Noise in a second-order overlay model: response to five changes

Question

One overlay component is measured at N = 60 marks on a silicon carbide wafer of diameter 150 mm. It is fitted by unweighted least squares with a full polynomial in x and y of degree d = 2. The reading errors are independent, with zero mean and an assumed standard deviation σ = 2 nm; results in nanometres belong to this model. The true field has degree at most 2, so fits with d ≥ 2 are unbiased. The marks represent uniform coverage of the wafer.

Predict, by reasoning and then by calculation, how the variance of the fitted value responds, at the edge and on average over the wafer, to each separate change:

(a) The number of marks rises to 120.
(b) The diameter rises to 200 mm, with the layout scaled along.
(c) The degree rises to 3.
(d) The layout shrinks to represent a disc of radius a = 70 mm on the same wafer.
(e) One third of the marks move to the edge circle.

Solution

Baseline

Let R be the wafer radius, ρ = r/R and θ the azimuth. Uniform coverage means that every polynomial up to degree 2d has the same average over the marks as over the disc. Two equal rings of equally spaced marks at ρ² = (1 ± 1/√3)/2 satisfy this for d ≤ 3: the angular harmonics up to order 6 average to zero, and ρ², ρ⁴, ρ⁶ average to the disc values 1/2, 1/3, 1/4.

Use as basis the Zernike polynomials Zₖ, normalised to unit mean square on the disc. The design matrix X, whose rows hold their values at the marks, then obeys XᵀX = N·1. The coefficient covariance σ²(XᵀX)⁻¹ is diagonal, and the prediction variance is

V = (σ²/N)K, with K = Σ Zₖ².

Radial order n contains n + 1 functions. Each has mean square 1, so summing over n = 0, …, d gives

V(mean) = σ²(d + 1)(d + 2)/(2N).

At ρ = 1 a rotationally symmetric function contributes n + 1 to K, and a cosine–sine pair contributes 2(n + 1). Order n therefore contributes (n + 1)², and

V(edge) = σ²(d + 1)(d + 2)(2d + 3)/(6N).

The ratio of edge to mean is (2d + 3)/3. For d = 2,

K(ρ) = 1 + 4ρ² + 6ρ⁴ + 3(2ρ² − 1)² = 4 − 8ρ² + 18ρ⁴,

which is 4 at the centre, 6 on average and 14 at the edge. The root-mean-square (rms) errors √V are 0.632 nm over the wafer and 0.966 nm at the edge.

(a) More marks

Reasoning: K does not contain N, so the variance falls by the same factor at every point.

Calculation: doubling N halves both variances. The rms errors become 0.447 nm over the wafer and 0.683 nm at the edge. The variance ratio remains 7/3.

(b) Larger wafer

Reasoning: rescaling x and y maps the polynomials of degree d onto themselves, so no change is expected.

Calculation: R enters V through ρ alone, and the edge is still at ρ = 1. The rms errors remain 0.632 nm and 0.966 nm.

(c) Higher degree

Reasoning: new functions add squares to K, so both variances rise. The four cubic functions each have mean square 1 but contribute on average 4 at the edge, against 7/3 for the existing six. The edge variance must rise by the larger factor.

Calculation: the mean of K goes from 6 to 10, a factor 5/3, and its edge value from 14 to 30, a factor 15/7. The rms errors become 0.816 nm and 1.41 nm. The smallest even N that brings the edge variance back to the baseline or below is 130.

(d) Smaller covered disc

Reasoning: the formula for K now holds with radius r/a, so the wafer edge lies at s = R/a > 1, where K is rising. The logarithmic slope at ρ = 1 is K′/K = 56/14 = 4. To first order the edge variance rises by 4(s − 1) = 28.6 %, and the full rise is larger because K is convex for ρ ≥ 1.

Calculation: with s = 1.071,

K(edge) = 4 − 8s² + 18s⁴ = 18.5,
K(mean) = 4 − 4s² + 6s⁴ = 7.32,

the mean being taken over the whole wafer. The edge variance rises by 32.4 % and the mean variance by 21.9 %. The rms errors become 0.698 nm over the wafer and 1.11 nm at the edge.

(e) Marks on the edge

Reasoning: the edge gains readings and the interior loses them, so the variance should fall at the edge and rise at the centre. The sign for the mean needs calculation.

Calculation: take three rings of 20 equally spaced marks, at the two original radii and at ρ = 1. Coverage is no longer uniform, so the basis must be rebuilt. Let m₂ and m₄ be the averages of ρ² and ρ⁴ over the marks. The functions 1, ρ cos θ, ρ sin θ, ρ² cos 2θ, ρ² sin 2θ and ρ² − m₂ are orthogonal over the marks. Dividing each square by its average and summing gives

K = 1 + 2ρ²/m₂ + 2ρ⁴/m₄ + (ρ² − m₂)²/(m₄ − m₂²).

Here m₂ = (2/3)(1/2) + 1/3 = 2/3 and m₄ = (2/3)(1/3) + 1/3 = 5/9, so

K = 5 − 9ρ² + (63/5)ρ⁴.

The centre value rises from 4 to 5. The edge value falls to 8.6, by 38.6 %, and the wafer mean falls to 4.7, by 21.7 %. The rms errors become 0.560 nm over the wafer and 0.757 nm at the edge. At fixed N, uniform coverage therefore minimises neither the edge variance nor the mean variance of the second-order fit.

The radial position ρ runs from the wafer centre to the edge in the figure, which shows the rms error √V for the baseline and the five changes, with σ = 2 nm and N = 60 marks (120 in (a)). Every curve is highest at the edge, where the higher degree and the smaller covered disc raise the error further. Moving marks to the edge flattens the profile: the error lies above the baseline inside ρ = 0.59 and below it farther out.

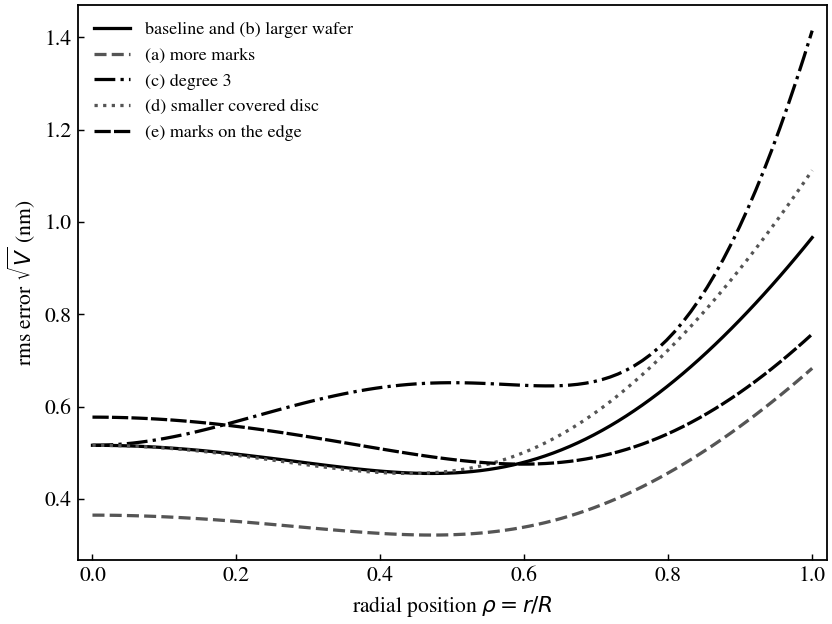

